\section*{Power split of a narrow-band deep-ultraviolet achromat}

Two thin elements $a$ and $b$ stand in contact in vacuum. Their refractive indices are $n_a(\lambda)$ and $n_b(\lambda)$, where $\lambda$ is the vacuum wavelength, and their total power at the operating wavelength $\lambda_0$ is $P$. A prime on an index means $d/d\lambda$ taken at $\lambda_0$, and an index without an argument is its value at $\lambda_0$. With
\begin{equation}
V_i=\frac{n_i-1}{n_i'},\qquad i=a,b,
\label{eq:V}
\end{equation}
the first-order colour of the doublet is zero when
\begin{equation}
P_a=\frac{V_a}{V_a-V_b}\,P,\qquad P_b=-\frac{V_b}{V_a-V_b}\,P .
\label{eq:split}
\end{equation}
The comments below take these lines phrase by phrase. They presuppose $n_i\neq1$, $n_i'\neq0$, $V_a\neq V_b$ and $P\neq0$.

\subsection*{Comments on the terms}

\paragraph{Beside ``$V_i$''.} The index is a pure number, so $V_i$ is a length. For an index above 1 it is negative where the index falls with wavelength. The sign belongs to the definition, and equation \eqref{eq:split} takes $V_a$ and $V_b$ with their signs. Multiplying both by one common factor leaves the split unchanged, because each fraction has degree zero in $(V_a,V_b)$.

\paragraph{Beside ``zero first-order colour''.} Let $P(\lambda)$ be the power of the finished doublet, with its surfaces held fixed while $\lambda$ varies. The phrase means $dP/d\lambda=0$ at $\lambda_0$. Since the focal length is $f=1/P$, this is the same as $df/d\lambda=0$.

\subsection*{First derivation: refraction of rays}

\paragraph{Beside ``the power of a thin element''.} Light travels to the right. A surface has curvature $c$, positive when its centre lies to the right. A ray meets it at height $h$ with slope $u$, positive when the ray rises. The normal at that height has slope $-hc$ for small $hc$, so the angle of incidence is $u+hc$ and the angle of refraction is $u'+hc$. Snell's law for small angles, from index $n$ into index $\tilde n$, gives $n(u+hc)=\tilde n(u'+hc)$, hence
\begin{equation}
\tilde n u'=nu-(\tilde n-n)\,c\,h .
\label{eq:surface}
\end{equation}

\paragraph{Beside ``in contact''.} Let the doublet be cemented, with surface curvatures $c_1,c_2,c_3$. In a thin doublet $h$ is the same at all three surfaces. Adding equation \eqref{eq:surface} for the three surfaces removes the slopes inside the media and leaves
\begin{equation}
u_{\rm out}=u_{\rm in}-h\left[(n_a-1)c_1+(n_b-n_a)c_2+(1-n_b)c_3\right].
\label{eq:three}
\end{equation}
Write $n_b-n_a=(n_b-1)-(n_a-1)$ and collect terms. With $K_a=c_1-c_2$ and $K_b=c_2-c_3$ the bracket becomes
\begin{equation}
P=P_a+P_b,\qquad P_i=(n_i-1)K_i .
\label{eq:sum}
\end{equation}
A ray that enters parallel to the axis leaves with slope $-hP$ and meets the axis at the distance $1/P$, so the bracket is indeed the power. If a vacuum gap of vanishing thickness replaces the cement, each element changes the slope by $-hP_i$ at the same height. The two changes add, and equation \eqref{eq:sum} holds again with $K_i$ the difference between the front and back curvatures of element $i$.

\paragraph{Beside ``differentiate''.} The $K_i$ are geometric and do not depend on $\lambda$. Therefore
\begin{equation}
\frac{dP_i}{d\lambda}=n_i'K_i=\frac{n_i'}{n_i-1}\,P_i=\frac{P_i}{V_i}.
\label{eq:dPi}
\end{equation}
The condition $dP/d\lambda=0$ then reads
\begin{equation}
\frac{P_a}{V_a}+\frac{P_b}{V_b}=0 .
\label{eq:colour}
\end{equation}

\paragraph{Beside ``hence the split''.} Equation \eqref{eq:colour} gives $P_b=-P_aV_b/V_a$. Insertion into $P_a+P_b=P$ yields
\begin{equation}
P_a\,\frac{V_a-V_b}{V_a}=P .
\label{eq:elim}
\end{equation}
Division by the nonzero factor gives the first half of equation \eqref{eq:split}, and $P_b=-P_aV_b/V_a$ gives the second. Every step can be reversed, so the split is sufficient as well as necessary, and it is unique. If $V_a=V_b$, the left side of equation \eqref{eq:elim} is zero while $P$ is not, and no split exists.

\subsection*{Second derivation: arrival times at the focus}

\paragraph{Beside ``the same focus for all heights''.} Here no ray is refracted. A plane wave of angular frequency $\omega$ arrives along the axis, and phase is counted to a fixed axial point at distance $f>0$ behind the doublet. A surface of curvature $c$ has the sag $cr^2/2$ at height $r$, to second order in $r$. An element whose front and back curvatures differ by $K_i$ therefore has the thickness
\begin{equation}
t_i(r)=t_i(0)-\tfrac12K_ir^2 .
\label{eq:thick}
\end{equation}
The thickness is taken along a line parallel to the axis. Relative to vacuum the element adds the optical path $(n_i-1)t_i(r)$. From height $r$ to the chosen point the distance is $\sqrt{f^2+r^2}=f+r^2/(2f)$ to second order. The phase from height $r$, less the phase along the axis, is thus
\begin{equation}
\Delta\Phi(r,\omega)=\frac{\omega r^2}{2c_0}\left[\frac1f-S(\omega)\right],\qquad
S(\omega)=\sum_{i=a,b}(n_i-1)K_i ,
\label{eq:phase}
\end{equation}
where $c_0$ is the speed of light in vacuum and the indices in $S$ are taken at $\omega$. The contributions from all heights arrive in phase at the operating frequency $\omega_0=2\pi c_0/\lambda_0$ when
\begin{equation}
(n_a-1)K_a+(n_b-1)K_b=\frac1f=P .
\label{eq:inphase}
\end{equation}

\paragraph{Beside ``colour as a delay''.} A pulse with a narrow spectrum around $\omega_0$ arrives when its accumulated phase minus $\omega t$ is stationary in $\omega$, that is, at $t=\partial\Phi/\partial\omega$. The delay of height $r$ against the axis is the derivative of equation \eqref{eq:phase} at fixed $f$. The term from the prefactor vanishes by equation \eqref{eq:inphase}, and
\begin{equation}
\Delta T(r)=-\frac{\omega_0r^2}{2c_0}\,\frac{dS}{d\omega}\bigg|_{\omega_0}.
\label{eq:delay1}
\end{equation}
From $\lambda=2\pi c_0/\omega$ follows $\omega\,d/d\omega=-\lambda\,d/d\lambda$, so that
\begin{equation}
\Delta T(r)=\frac{\lambda_0r^2}{2c_0}\left(n_a'K_a+n_b'K_b\right).
\label{eq:delay2}
\end{equation}

\paragraph{Beside ``equal times mean no colour''.} At frequency $\omega$ the bracket in equation \eqref{eq:phase} vanishes for a point at the distance $z(\omega)=1/S(\omega)$, which is the focus for that frequency. Its derivative is $dz/d\omega=-S^{-2}\,dS/d\omega$. The focus is therefore stationary in frequency exactly when $dS/d\omega=0$, and by equation \eqref{eq:delay1} exactly when all heights arrive together. Zero first-order colour is thus the condition
\begin{equation}
n_a'K_a+n_b'K_b=0 .
\label{eq:equal}
\end{equation}

\paragraph{Beside ``solve for the shapes''.} Equations \eqref{eq:inphase} and \eqref{eq:equal} are two linear equations for $K_a$ and $K_b$. Cramer's rule gives
\begin{equation}
K_a=\frac{n_b'\,P}{D},\qquad K_b=-\frac{n_a'\,P}{D},\qquad
D=(n_a-1)n_b'-(n_b-1)n_a' .
\label{eq:cramer}
\end{equation}
The determinant is $D=n_a'n_b'(V_a-V_b)$, which is nonzero under the stated premises. The part of $S$ that belongs to element $i$ is its power $P_i=(n_i-1)K_i$. Hence
\begin{equation}
P_a=\frac{(n_a-1)n_b'}{n_a'n_b'(V_a-V_b)}\,P=\frac{V_a}{V_a-V_b}\,P,
\label{eq:Pa2}
\end{equation}
and likewise
\begin{equation}
P_b=-\frac{(n_b-1)n_a'}{n_a'n_b'(V_a-V_b)}\,P=-\frac{V_b}{V_a-V_b}\,P .
\label{eq:Pb2}
\end{equation}
This is equation \eqref{eq:split} for $P>0$. Reversing the signs of both $K_i$ reverses $P$, $P_a$ and $P_b$ together and preserves equation \eqref{eq:equal}, so the split holds for $P<0$ too.

\subsection*{What each route assumes}

\paragraph{Both routes.} The media are isotropic and transparent, with real indices that are differentiable at $\lambda_0$. The surroundings are vacuum. The surfaces are centred on one axis and keep their shape as the wavelength varies. The elements are thin and in contact, so one height serves for the whole doublet.

\paragraph{The ray route.} It assumes Snell's law at each surface, with angles small enough for sines to be replaced by angles. It defines power by the change of slope per height and colour by $dP/d\lambda$. It uses neither phase nor time.

\paragraph{The arrival-time route.} It assumes an axial plane wave and a phase that accumulates along straight axial lines through the elements. It keeps sag and distance to second order in $r$. It needs a spectrum narrow enough for one delay $\partial\Phi/\partial\omega$ to describe the pulse at each height. It does not use Snell's law.

\subsection*{Comments on the use of the split}

\paragraph{Beside ``which element is positive''.} Put $\rho=V_a/V_b$. Equation \eqref{eq:split} becomes
\begin{equation}
\frac{P_a}{P}=\frac{\rho}{\rho-1},\qquad \frac{P_b}{P}=-\frac{1}{\rho-1}.
\label{eq:rho}
\end{equation}
For $\rho>1$ element $a$ has the sign of $P$ and is stronger than the whole doublet, while $b$ has the opposite sign. For $\rho<0$, where one index rises with wavelength and the other falls, with both above 1, both elements have the sign of $P$. For $\rho>1$ the summed strength is
\begin{equation}
\frac{|P_a|+|P_b|}{|P|}=\frac{\rho+1}{\rho-1},
\label{eq:strength}
\end{equation}
which grows without bound as $\rho$ falls towards 1.

\paragraph{Beside ``Abbe number''.} For two wavelengths $\lambda_0\mp\Delta/2$ define
\begin{equation}
\nu_i=\frac{n_i(\lambda_0)-1}{n_i(\lambda_0-\Delta/2)-n_i(\lambda_0+\Delta/2)} .
\label{eq:abbe}
\end{equation}
As $\Delta\to0$ the denominator tends to $-n_i'\Delta$, so $\nu_i\Delta\to-V_i$. The factor $-1/\Delta$ is common to both media and cancels in the split. In this limit $\nu_a$ and $\nu_b$ may replace $V_a$ and $V_b$ in equation \eqref{eq:split}.

\paragraph{Beside ``lithium fluoride with fused silica at 213\,nm''.} A model pair takes the place of the two materials: a model crystal $a$ for the fluoride and a model glass $b$ for the silica. The assumed indices at 213\,nm are 1.44 for $a$ and 1.53 for $b$. The assumed first derivatives are −0.4 and −1.0 per micrometre. The results belong to this model pair and not to the materials. Equation \eqref{eq:V} gives $V_a=$ −1.10\,$\mu$m and $V_b=$ −0.530\,$\mu$m. For a focal length of 100\,mm the total power is 10\,m$^{-1}$, and the split is $P_a=$ 19.3\,m$^{-1}$ and $P_b=$ −9.30\,m$^{-1}$. The model crystal forms the positive element, and the summed strength is 2.86 times that of the doublet.

Both elements grow stronger, with opposite signs, as $\rho$ falls towards 1, and their summed strength rises steeply. The curves show $P_a$, $P_b$ and the summed strength of equation \eqref{eq:strength} relative to the total power, which is held fixed, as functions of $\rho=V_a/V_b$. The vertical line marks the model pair at $\rho=$ 2.08.

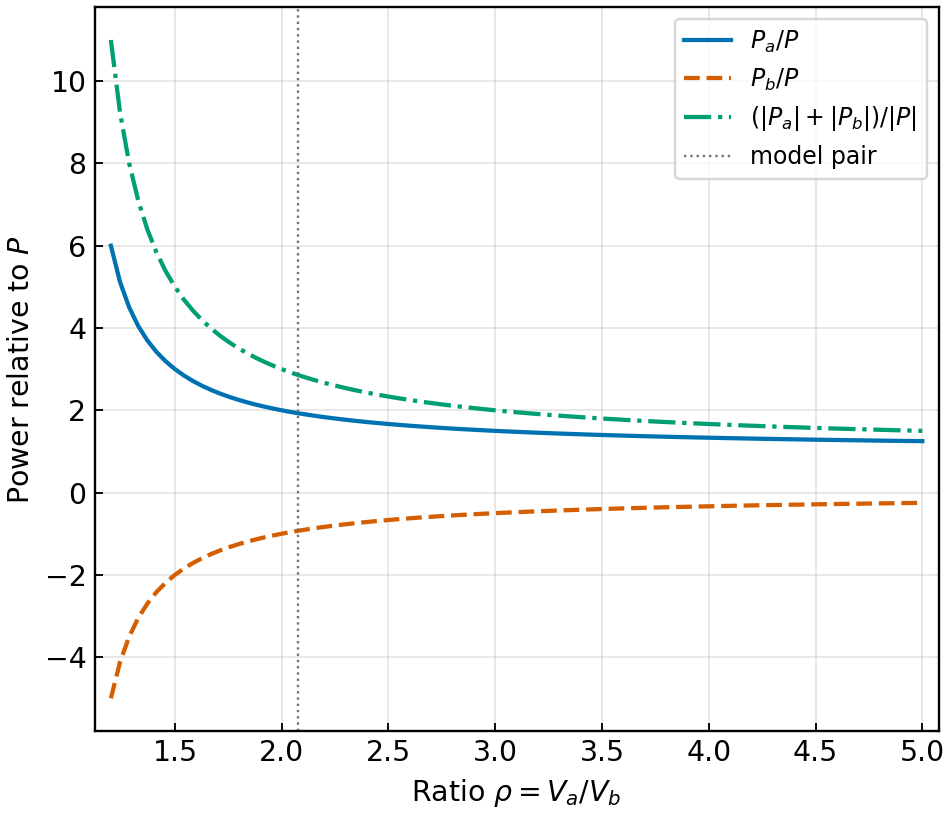

\paragraph{Beside ``what the delay amounts to''.} A single thin lens of medium $a$ with the full power $P$ has $K=P/(n_a-1)$. Equation \eqref{eq:delay2} with this one element gives $\Delta T=\lambda_0r^2P/(2c_0V_a)$. At $r=$ 10\,mm the light from the margin reaches the focus 455 optical periods $\lambda_0/c_0$ before the light from the centre, which is a lead of 0.0968\,mm in vacuum path. In the doublet the bracket of equation \eqref{eq:delay2} is zero, and so is the lead.

\paragraph{Beside ``narrow-band''.} The split removes the term linear in the wavelength offset $\delta$. With second derivatives $n_i''$ at $\lambda_0$, the next term of the power is
\begin{equation}
P(\lambda_0+\delta)-P=\frac{\delta^2}{2}\left(K_an_a''+K_bn_b''\right),
\label{eq:second}
\end{equation}
for indices quadratic in $\delta$. To leading order the focal length changes by
\begin{equation}
\delta f=-\frac{f^2\delta^2}{2}\left(K_an_a''+K_bn_b''\right).
\label{eq:df}
\end{equation}
For the single lens of medium $a$ equation \eqref{eq:dPi} gives $\delta f=-f\delta/V_a$ to first order. With assumed second derivatives of 4 and 12 per square micrometre and an offset of 0.1\,nm, the single lens shifts its focus by 9.09\,$\mu$m and the doublet by 1.75\,nm. In the model the shift of the doublet is more than a thousand times smaller.

\paragraph{Beside ``the surfaces follow''.} The split fixes $K_a$ and $K_b$, here 43.9\,m$^{-1}$ and −17.5\,m$^{-1}$. It does not fix $c_1,c_2,c_3$ one by one, since adding the same curvature to all three leaves both differences unchanged. A cemented thin doublet thus keeps one free shape parameter after its power and first-order colour are set.